Decoherence of a cat state in a bulk acoustic mode of sapphire

Problem

A sapphire plate of thickness L = 400 µm, cut normal to the c axis, carries a longitudinal standing wave of order n = 400. Compiled values are the lattice constants a₀ = 4.7589 Å and c₀ = 12.991 Å (Lallet 2009) and the stiffness C₃₃ = 500.9 GPa (Oses 2018). The atomic masses are 26.98 amu for Al and 16.00 amu for O.

The model assumes that these values hold at zero temperature and that the hexagonal cell contains 6 Al₂O₃ units. It also assumes free faces, uniform motion without lateral strain over an area A = 2000 µm², and a quality factor Q = ω/κ = 10⁶. All numerical results belong to this model.

The mode is harmonic, with angular frequency ω and annihilation operator a, and is damped by a memoryless bath at zero temperature. In the frame rotating at ω its density operator obeys

dρ/dt = κ(aρa† − ½a†aρ − ½ρa†a),  (1)

so κ is the decay rate of the phonon number ⟨a†a⟩. The initial state is the even cat, proportional to |α⟩ + |−α⟩, built from coherent states with α = 3. Write N = |α|² and η = exp(−κt).

Find (a) the frequency, the damping time and the separation of the two branches; (b) the decoherence time T_D; (c) the parity and the purity as functions of time.

Solution

(a) On what oscillates. The cell volume is (√3/2)a₀²c₀ = 255 Å³, which gives the mass density ρₘ = 3990 kg/m³. Free faces at z = 0 and z = L select the displacement u = x cos(nπz/L), where x is the displacement of the face z = 0. Both cos² and sin² average to ½ across the plate. The kinetic energy is therefore ½m(dx/dt)² and the elastic energy ½mω²x², with

m = ρₘAL/2 = 1.59 × 10⁻⁹ kg,
ω = (nπ/L)√(C₃₃/ρₘ).

The sound speed √(C₃₃/ρₘ) is 1.12 × 10⁴ m/s, so ω/2π = 5.60 GHz and 1/κ = Q/ω = 28.4 µs.

On the size of the cat. Quantisation gives x = x₀(a + a†), with x₀ = √(ħ/2mω) = 9.69 × 10⁻¹⁹ m. In the laboratory frame the branches swing in antiphase with amplitude 2|α|x₀. Their greatest separation is Δx = 4|α|x₀ = 1.16 × 10⁻¹⁷ m.

(b) On solving (1). The equation is linear, so it suffices to evolve one operator |α⟩⟨β|. Introduce unnormalised states |α) = exp(αa†)|0⟩ = exp(½|α|²)|α⟩, for which a|α) = α|α) and ∂|α)/∂α = a†|α). With αₜ = α exp(−κt/2), and βₜ likewise,

d|αₜ)/dt = −½καₜa†|αₜ) = −½κa†a|αₜ).

Insert f(t)|αₜ)(βₜ| into (1). The motion of the ket and the bra accounts for the last two terms, and the term κaρa† leaves

df/dt = καβ*ηf, so f(t) = f(0) exp[αβ*(1 − η)].

Here f(0) = exp[−½(|α|² + |β|²)]. Returning to normalised states supplies a factor exp[½η(|α|² + |β|²)], and hence

|α⟩⟨β| → exp[s(1 − η)] |αₜ⟩⟨βₜ|,  (2)
s = αβ* − ½|α|² − ½|β|².

On the power of an overlap. Since ⟨β|α⟩ = exp(s), the prefactor can be written ⟨β|α⟩^(1 − η). This complex power has to be taken with the logarithm s. Adding 2πi to s would preserve the overlap but multiply (2) by exp[2πi(1 − η)].

On the meaning of T_D. For β = α, s vanishes; for β = −α, s = −2N. The cat therefore evolves into

ρ = [|αₜ⟩⟨αₜ| + |−αₜ⟩⟨−αₜ| + D(|αₜ⟩⟨−αₜ| + |−αₜ⟩⟨αₜ|)] / [2(1 + exp(−2N))],  (3)

with the coherence factor

D = exp[−2N(1 − η)].

Define 1/T_D as the initial slope of −ln D. Then

T_D = 1/(2κ|α|²) = 4ħ/(κmωΔx²) = 1.58 µs.

By this time the mode has lost 5.40 % of its excitation energy. The decay of D is not a single exponential: it reaches 1/e at t = −(1/κ) ln[1 − 1/(2N)] = 1.62 µs, later than T_D. That time exists if N > ½.

On the factor 2. Removing one phonon reverses the relative sign of the branches, since a(|α⟩ + |−α⟩) = α(|α⟩ − |−α⟩). A single branch loses on average M = N(1 − η) phonons. Averaging the sign (−1)ʲ over a Poisson distribution of mean M gives exp(−M) Σⱼ (−M)ʲ/j! = exp(−2M), which is D.

On the limit of D. At long times D tends to exp(−2N) = 1.52 × 10⁻⁸, not to zero. Conservation of the trace requires this: the trace of D|αₜ⟩⟨−αₜ| is D exp(−2Nη), which stays at exp(−2N) while the branches merge into the vacuum.

(c) On an observable that contains D. The parity Π = (−1)^(a†a) turns |α⟩ into |−α⟩. Its mean in the state (3) is

P = [D + exp(−2Nη)]/[1 + exp(−2N)] = cosh[N(1 − 2η)]/cosh N.

The operator (3) commutes with Π and acts within the span of |αₜ⟩ and |−αₜ⟩, which contains one even and one odd state. Its eigenvalues are thus (1 ± P)/2, and the purity is tr ρ² = (1 + P²)/2. At t = T_D, P = 0.378 and the purity is 0.571.

On the return of purity. The parity is smallest at η = ½, that is at t = (ln 2)/κ = 19.7 µs. There P = 1/cosh N = 2.47 × 10⁻⁴, and the purity is 0.500. Afterwards both rise towards 1, although D keeps falling. At t = 5/κ, P = 0.886 and the purity is 0.892, while D = 1.72 × 10⁻⁸. The recovery comes from the growing overlap exp(−2Nη) of the two branches as the mode approaches its pure ground state.

The parity follows D down on the scale of T_D and returns to 1 only after several damping times, while D stays close to zero. Between the fall and the recovery the purity rests near ½, the value for an equal mixture of the two branches. The three curves are drawn against a logarithmic time axis for α = 3 and 1/κ = 28.4 µs, with lines marking T_D and the minimum of the parity at t = (ln 2)/κ.

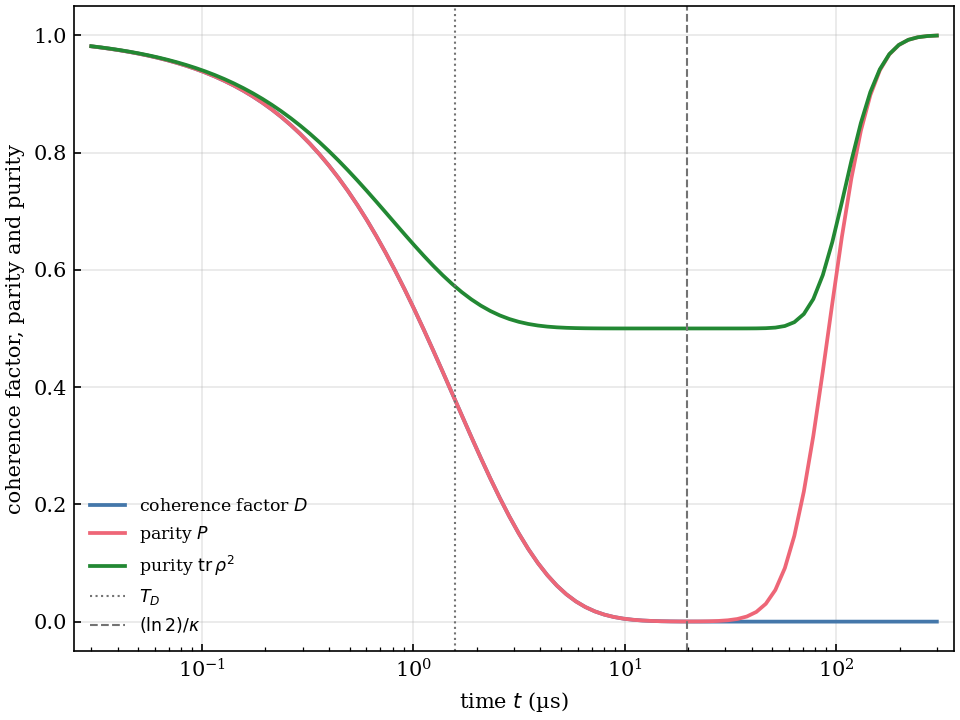

